\section*{Adjoint conventions for spherical tensors under coupling}

\subsection*{Conventions}

Angular momenta are in units of $\hbar$ and all ranks are integers. Spherical harmonics and Clebsch--Gordan coefficients carry the Condon--Shortley phases, so the coefficients are real. With $\mathbf J$ the total angular momentum, a tensor $T^k$ has components obeying
\begin{equation}\label{eq:def}
[J_z,T_{kq}]=q\,T_{kq},\qquad
[J_\pm,T_{kq}]=\sqrt{k(k+1)-q(q\pm1)}\;T_{k,q\pm1}.
\end{equation}
Taking adjoints, with $J_\pm^\dagger=J_\mp$, shows that $(-1)^qT_{k,-q}^\dagger$ obeys the same relations. We consider tensors for which the two sets are proportional:
\begin{equation}\label{eq:eta}
T_{kq}^\dagger=\eta\,(-1)^q\,T_{k,-q}.
\end{equation}
Applied twice to a nonzero tensor, this gives $|\eta|=1$. Two conventions are compared:
\begin{align}
\text{A:}\quad T_{kq}^\dagger&=(-1)^q\,T_{k,-q}, & \eta&=1,\\
\text{B:}\quad T_{kq}^\dagger&=(-1)^{k-q}\,T_{k,-q}, & \eta&=(-1)^k.
\end{align}
Under A the component $T_{k0}$ is Hermitian. Under B it is Hermitian for even $k$ and anti-Hermitian for odd $k$.

The harmonics $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ obey A. So does a Hermitian vector, with $V_0=V_z$ and $V_{\pm1}=\mp(V_x\pm iV_y)/\sqrt2$. Multiplying a tensor by $e^{i\chi}$ multiplies $\eta$ by $e^{-2i\chi}$. Hence, if $T^k$ obeys A, then $\tilde T^k=i^kT^k$ obeys B.

\subsection*{General statement}

Let $T^{k_1}$ and $U^{k_2}$ obey \eqref{eq:eta} with phases $\eta_T$ and $\eta_U$. Their coupled product $X^K=[T^{k_1}\times U^{k_2}]^K$ has components
\begin{equation}\label{eq:couple}
X_{KQ}=\sum_{q_1,q_2}\langle k_1q_1\,k_2q_2|KQ\rangle\,T_{k_1q_1}U_{k_2q_2}.
\end{equation}
The adjoint reverses the order of the factors and the signs of the projections. Since $\langle k_1q_1\,k_2q_2|KQ\rangle=\langle k_2,-q_2\;k_1,-q_1|K,-Q\rangle$ and $q_1+q_2=Q$,
\begin{equation}
X_{KQ}^\dagger=\eta_T\eta_U\,(-1)^Q\,[U^{k_2}\times T^{k_1}]^K_{-Q}.
\end{equation}
Assume that all components of $T$ commute with all components of $U$. Restoring the order then costs the exchange phase $(-1)^{k_1+k_2-K}$ of the coefficient, so
\begin{equation}\label{eq:law}
\eta_X=\eta_T\,\eta_U\,(-1)^{k_1+k_2-K}.
\end{equation}
For factors obeying A,
\begin{equation}\label{eq:A}
X_{KQ}^\dagger=(-1)^{k_1+k_2-K+Q}\,X_{K,-Q}.
\end{equation}
A nonzero product keeps rule A for even $k_1+k_2-K$ and violates it for odd $k_1+k_2-K$. For factors obeying B, \eqref{eq:law} gives $\eta=(-1)^{2k_1+2k_2-K}=(-1)^K$, so B is closed under coupling. In particular, the product of two tensors converted from A satisfies
\begin{equation}\label{eq:B}
W^K\equiv[\tilde T^{k_1}\times\tilde U^{k_2}]^K=i^{k_1+k_2}X^K,\qquad
W_{KQ}^\dagger=(-1)^{K-Q}\,W_{K,-Q}.
\end{equation}

The premise of commuting factors cannot be dropped. For a spin $\mathbf s$ the commutation relations give $[s\times s]^1=-s/\sqrt2$. This tensor has $\eta=1$, whereas \eqref{eq:law} would give $-1$.

\subsection*{Model: one $p$ electron}

Represent the $2p$ state of Li by a single electron with one radial function, $l=1$ and $s=\tfrac12$. There are six states $|m_l,m_s\rangle$. Take
\begin{equation}
X^K=[C^2\times s]^K,\qquad K=1,2,3.
\end{equation}
Both factors obey A. They commute, because $C^2$ acts on the orbital label and $s$ on the spin label.

Integration of $Y_{1m'}^*C_{2q}Y_{1m}$ over the sphere gives, within $l=1$,
\begin{equation}\label{eq:C}
C_{20}=\frac{2-3l_z^2}{5},\qquad
C_{2,\pm1}=\pm\frac{\sqrt6}{10}\,(l_zl_\pm+l_\pm l_z),\qquad
C_{2,\pm2}=-\frac{\sqrt6}{10}\,l_\pm^2 .
\end{equation}
The components $X_{K0}$ are real matrices and conserve $m=m_l+m_s$. The blocks $m=\pm\tfrac32$ are one-dimensional, and a real number that is anti-Hermitian vanishes. The smallest block that can show a violation of A therefore has two states. Choose $m=\tfrac12$:
\begin{equation}
|u\rangle=|0,\uparrow\rangle,\qquad |v\rangle=|1,\downarrow\rangle .
\end{equation}
With $c_{Kq}=\langle 2q\;1,-q|K0\rangle$, equation \eqref{eq:couple} reads
\begin{equation}\label{eq:X0}
X_{K0}=c_{K1}\,C_{21}s_{-1}+c_{K0}\,C_{20}s_0+c_{K,-1}\,C_{2,-1}s_{+1},
\end{equation}
where the coefficients are
\begin{equation}
\begin{array}{c|ccc}
K & c_{K1} & c_{K0} & c_{K,-1}\\ \hline
1 & \sqrt{3/10} & -\sqrt{2/5} & \sqrt{3/10}\\
2 & \sqrt{1/2} & 0 & -\sqrt{1/2}\\
3 & \sqrt{1/5} & \sqrt{3/5} & \sqrt{1/5}
\end{array}
\end{equation}
From \eqref{eq:C}, $\langle1|C_{21}|0\rangle=-\langle0|C_{2,-1}|1\rangle=\sqrt3/5$. The spin elements are $\langle\downarrow|s_{-1}|\uparrow\rangle=-\langle\uparrow|s_{+1}|\downarrow\rangle=1/\sqrt2$. The product $C_{20}s_0$ is diagonal, with entries $1/5$ and $1/10$. In the basis $(u,v)$,
\begin{equation}\label{eq:block}
X_{K0}=\frac1{10}\begin{pmatrix}2c_{K0}&\sqrt6\,c_{K,-1}\\ \sqrt6\,c_{K1}&c_{K0}\end{pmatrix}.
\end{equation}
Explicitly,
\begin{align}
X_{10}&=\frac1{10\sqrt{10}}\begin{pmatrix}-4&3\sqrt2\\3\sqrt2&-2\end{pmatrix},
&\lambda&=\frac{-3\pm\sqrt{19}}{10\sqrt{10}},\label{eq:X1}\\
X_{20}&=\frac{\sqrt3}{10}\begin{pmatrix}0&-1\\1&0\end{pmatrix},
&\lambda&=\pm\frac{i\sqrt3}{10},\\
X_{30}&=\frac{\sqrt{15}}{50}\begin{pmatrix}2&\sqrt2\\ \sqrt2&1\end{pmatrix},
&\lambda&=0,\ \frac{3\sqrt{15}}{50},
\end{align}
with $\lambda$ the eigenvalues.

\subsection*{Comparison with the general statement}

The matrices $X_{10}$ and $X_{30}$ are real symmetric, hence Hermitian. The matrix $X_{20}$ is real antisymmetric, hence anti-Hermitian, although both of its factors obey A. In \eqref{eq:block} the adjoint interchanges $c_{K1}$ and $c_{K,-1}$, whose ratio $(-1)^{3-K}$ is the phase in \eqref{eq:law}.

In convention B the factors are $\tilde C^2=-C^2$ and $\tilde s=is$. Thus $W^K=-iX^K$ for all three ranks. The common factor $-i$ makes $W_{10}$ and $W_{30}$ anti-Hermitian, while
\begin{equation}
W_{20}=\frac{\sqrt3}{10}\begin{pmatrix}0&i\\-i&0\end{pmatrix}
\end{equation}
is Hermitian, with eigenvalues $\pm0.173$. The phases $\eta_X$ and $\eta_W$ below are read from the matrices.

\begin{center}
\begin{tabular}{c|c|cc|cc}
$K$ & eigenvalues of $X_{K0}$ & $\eta_X$ & $(-1)^{3-K}$ & $\eta_W$ & $(-1)^K$\\ \hline
1 & $-0.233$, $0.0430$ & $+1$ & $+1$ & $-1$ & $-1$\\
2 & $\pm0.173\,i$ & $-1$ & $-1$ & $+1$ & $+1$\\
3 & $0$, $0.232$ & $+1$ & $+1$ & $-1$ & $-1$
\end{tabular}
\end{center}

The $\eta_X$ column reproduces \eqref{eq:A}, with A violated at $K=2$. The $\eta_W$ column reproduces \eqref{eq:B} at every rank.

Ranks $K=1$ and $K=2$ are compared in the figure through the largest $|\mathrm{Im}\,\lambda|$ among the eigenvalues of $e^{i\chi}X_{K0}$ in the block $m=\tfrac12$, as the common phase runs from $\chi=-\pi/2$, which gives $W_{K0}$, to $\chi=0$, which gives $X_{K0}$. The eigenvalues are real only at $\chi=0$ for $K=1$ and only at $\chi=-\pi/2$ for $K=2$, so no common phase makes both components Hermitian. The curve for $K=3$ is omitted because it would almost coincide with that for $K=1$.

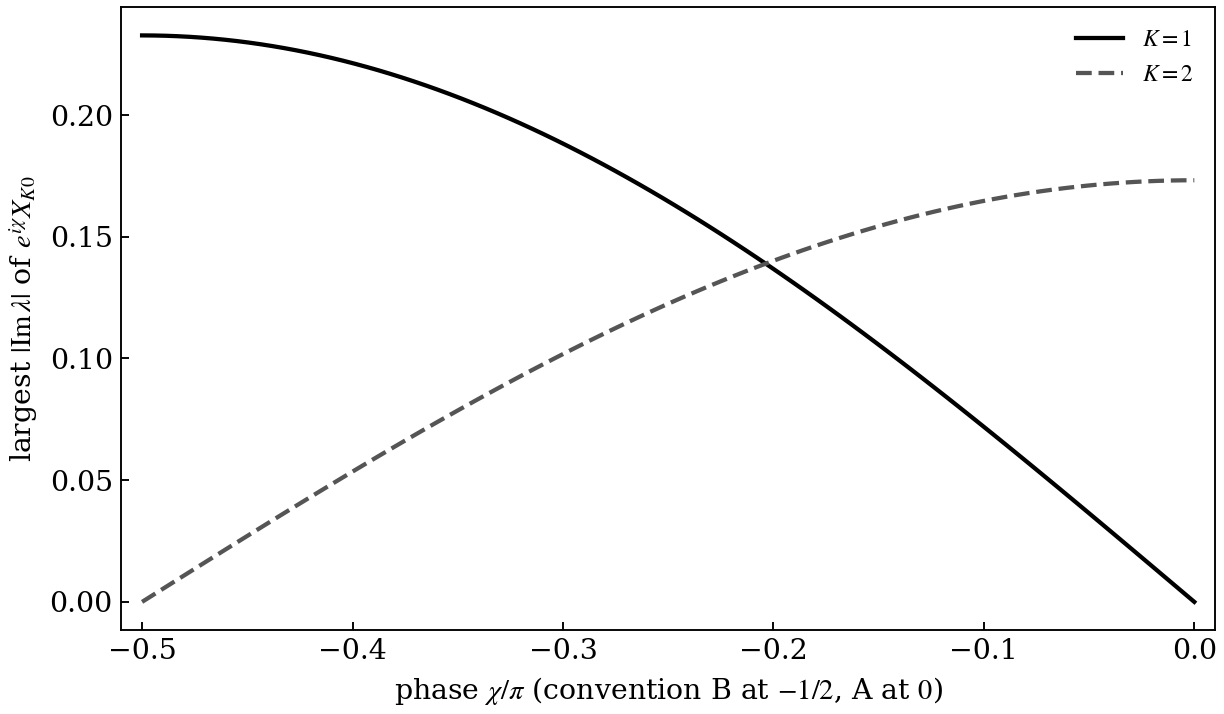

\subsection*{The spin-dipolar hyperfine operator}

Let the electron have the magnetic moment $-g_s\mu_B\mathbf s$ and the nucleus the moment $g_I\mu_N\mathbf I$. With $\mathbf n=\mathbf r/r$, their point-dipole interaction, averaged over the radial function, is in SI units
\begin{equation}
H_{\rm sd}=P\,\mathbf D\cdot\mathbf I,\qquad
\mathbf D=3\mathbf n(\mathbf n\cdot\mathbf s)-\mathbf s,\qquad
P=\frac{\mu_0}{4\pi}\,g_sg_I\mu_B\mu_N\langle r^{-3}\rangle .
\end{equation}
Insert $C_{20}=(3n_z^2-1)/2$ and $C_{2,\pm1}=\mp\sqrt{3/2}\,n_z(n_x\pm in_y)$ in \eqref{eq:X0}. This gives $D_0=-\sqrt{10}\,X_{10}$, and \eqref{eq:def} extends the equality to all components:
\begin{equation}
D_Q=-\sqrt{10}\,[C^2\times s]^1_Q .
\end{equation}
Here $k_1+k_2-K=2$ is even. The hyperfine tensor therefore keeps rule A, as the Hermitian vector $\mathbf D$ requires.

Couple $\mathbf j=\mathbf l+\mathbf s$ in this order. The states $|j,m\rangle$ of the block are
\begin{equation}
|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|u\rangle+\sqrt{\tfrac13}\,|v\rangle,\qquad
|\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac13}\,|u\rangle+\sqrt{\tfrac23}\,|v\rangle .
\end{equation}
In this basis \eqref{eq:X1} gives
\begin{equation}
D_0=\begin{pmatrix}-1/15&-\sqrt2/6\\-\sqrt2/6&2/3\end{pmatrix}.
\end{equation}
By the Wigner--Eckart theorem, $\mathbf D$ is proportional to $\mathbf j$ within a level of fixed $j$. The part of $H_{\rm sd}$ diagonal in $j$ is then $a^{\rm sd}_j\,\mathbf I\cdot\mathbf j$. Dividing the diagonal elements by $m=\tfrac12$ yields
\begin{equation}
a^{\rm sd}_{3/2}=-\tfrac2{15}\,P,\qquad a^{\rm sd}_{1/2}=\tfrac43\,P .
\end{equation}

For numbers, assume a hydrogenic radial function proportional to $r\,e^{-Zr/2a_0}$, with $a_0$ the Bohr radius, so that $\langle r^{-3}\rangle=Z^3/(24a_0^3)$. Take the assumed effective charge $Z=1$ and the assumed factors $g_s=2$ and $g_I=2$. The model then has $P/h=7.95$ MHz, $a^{\rm sd}_{3/2}/h=-1.06$ MHz and $a^{\rm sd}_{1/2}/h=10.6$ MHz.

Finally, write the interaction as a coupled scalar, using $[V\times I]^0=-\mathbf V\cdot\mathbf I/\sqrt3$. The nuclear spin commutes with the electronic operators. With $W^1=-iX^1$ and $\tilde I=iI$ the phases cancel:
\begin{equation}
H_{\rm sd}=\sqrt{30}\,P\,[X^1\times I]^0=\sqrt{30}\,P\,[W^1\times\tilde I]^0 .
\end{equation}
In convention A this scalar is Hermitian because both couplings have even $k_1+k_2-K$. In convention B it is Hermitian by closure, at $K=0$.

Converting after the coupling gives $iX^1=-W^1$, which also obeys B. Using it in place of $W^1$ would reverse the signs of both constants $a^{\rm sd}_j$. The adjoint rule thus fixes the phase of a tensor up to a sign, and for a coupled tensor that sign is set by the factor $i^{k_1+k_2}$ in \eqref{eq:B}.